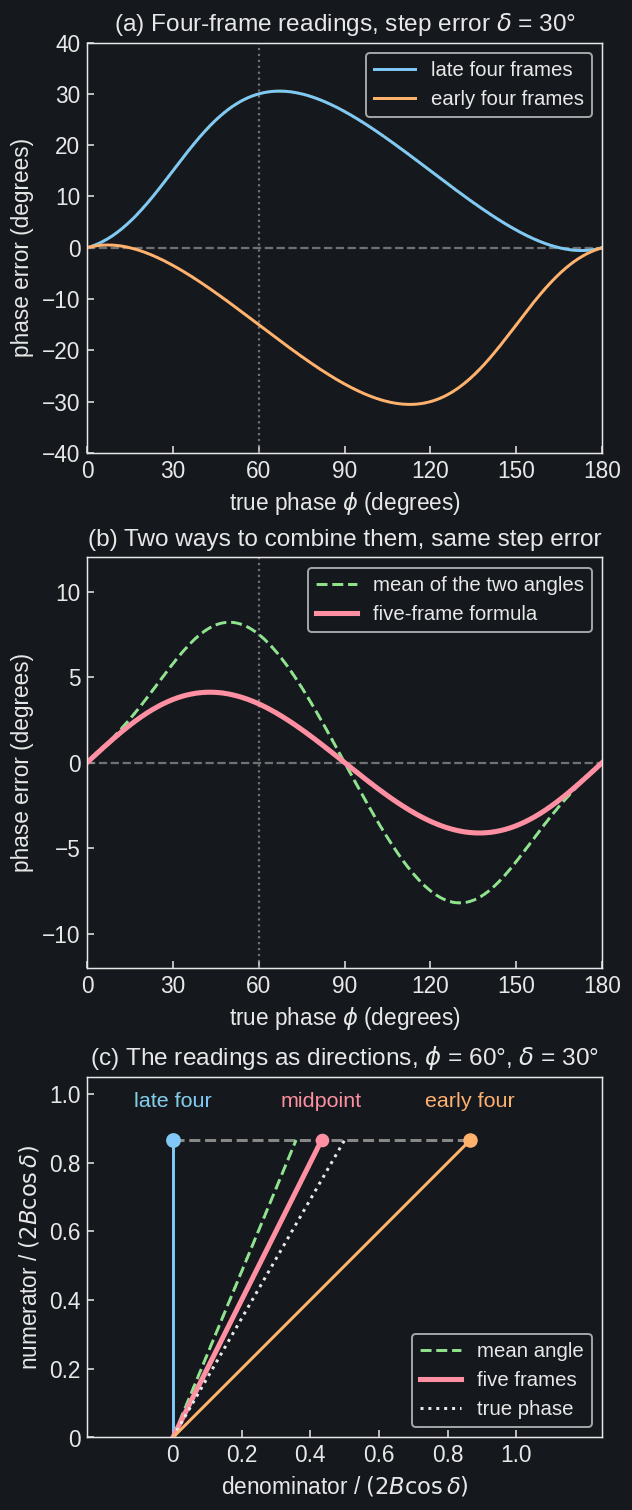

Calculated phase readings for an ideal two-beam interferometer. Five frames, equal reference steps, each 120° instead of the intended 90°. The early reading uses the first four frames, the late one the last four.

I had expected that averaging the two angles would do the same job as the five-frame formula, since both use the same frames and the errors pull in opposite directions. Panel (b) says no. On the dotted line at 60°, green sits about twice as high as pink.

Back to (a), same dotted line: the errors have opposite signs, but one is double the other. Half their sum is the 7.5° left on the green curve.

So what does pink do differently? It adds numerators and denominators first and takes the angle afterwards. In (c) that means adding arrows, and the arrows aren't equally long. The longer one is also the one closer to the white dotted direction, so the better reading gets more weight.

Quick test with the pink dot, halfway along the dashed bar: height 0.87, distance across 0.87/2. The tangent is 2, the angle 63.4°, the error 3.4°. Pink in (b) agrees.

At 120° the two readings swap roles, and the longer arrow is now the late one. No fixed weighting of the two angles could follow that; the arrow lengths do it unasked.